**Claim:** In marginally twisted bilayer graphene, counting the AA centres per unit area gives the twist angle.

The claim holds on the blue dashed curve, where each density belongs to one angle. The black curve describes the same rigid, flat layers, but with one of them also stretched equally in all directions by an amount $\varepsilon$. Look at its left end, where the twist is zero.

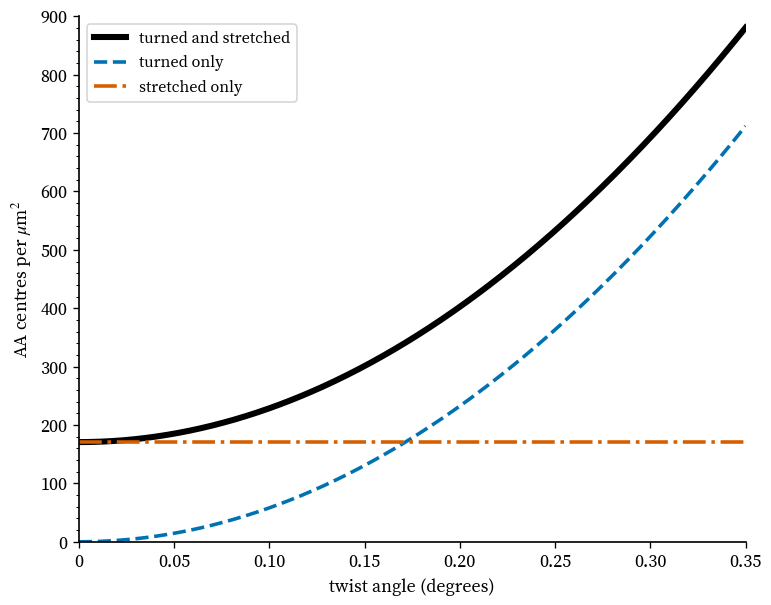

There the black curve is flat and well above zero: the lattice mismatch alone makes a moiré pattern. Someone who counted these centres and used the blue curve would report a finite twist for perfectly aligned layers. The error shrinks with angle but is slow to vanish. A density of 400 per µm² reads as about 0.26° on the blue curve, while the black curve reaches it at about 0.20°.

The shape of the black curve also gives away the stretch. Rotation displaces sites sideways and uniform stretch displaces them radially, so the two contributions add at right angles. For small values, the density is

$$
n(\theta)\propto\theta^2+\varepsilon^2,
$$

with $\theta$ in radians. The density has therefore doubled from its zero-twist value when $\theta=|\varepsilon|$. Read the black curve's starting height, find the angle at which the curve stands twice as high, and multiply that angle by $\pi/180$. The result is a stretch of about 0.003, or 0.3%, obtained without the lattice constant or an absolute calibration of the density. The crossing of the blue and orange curves marks the same angle, because there twist and stretch contribute equally.

Two limits come with this reading. The square hides the sign, so at this accuracy a compression would look the same. And the doubling angle gives the stretch itself only if the strain is isotropic. In general, $n\propto|\theta^2+\varepsilon_1\varepsilon_2|$, where $\varepsilon_1$ and $\varepsilon_2$ are the principal strains. If the layer stretches along one axis and contracts across it, their product is negative: with growing twist the density first falls to zero, then rises but stays below the blue curve.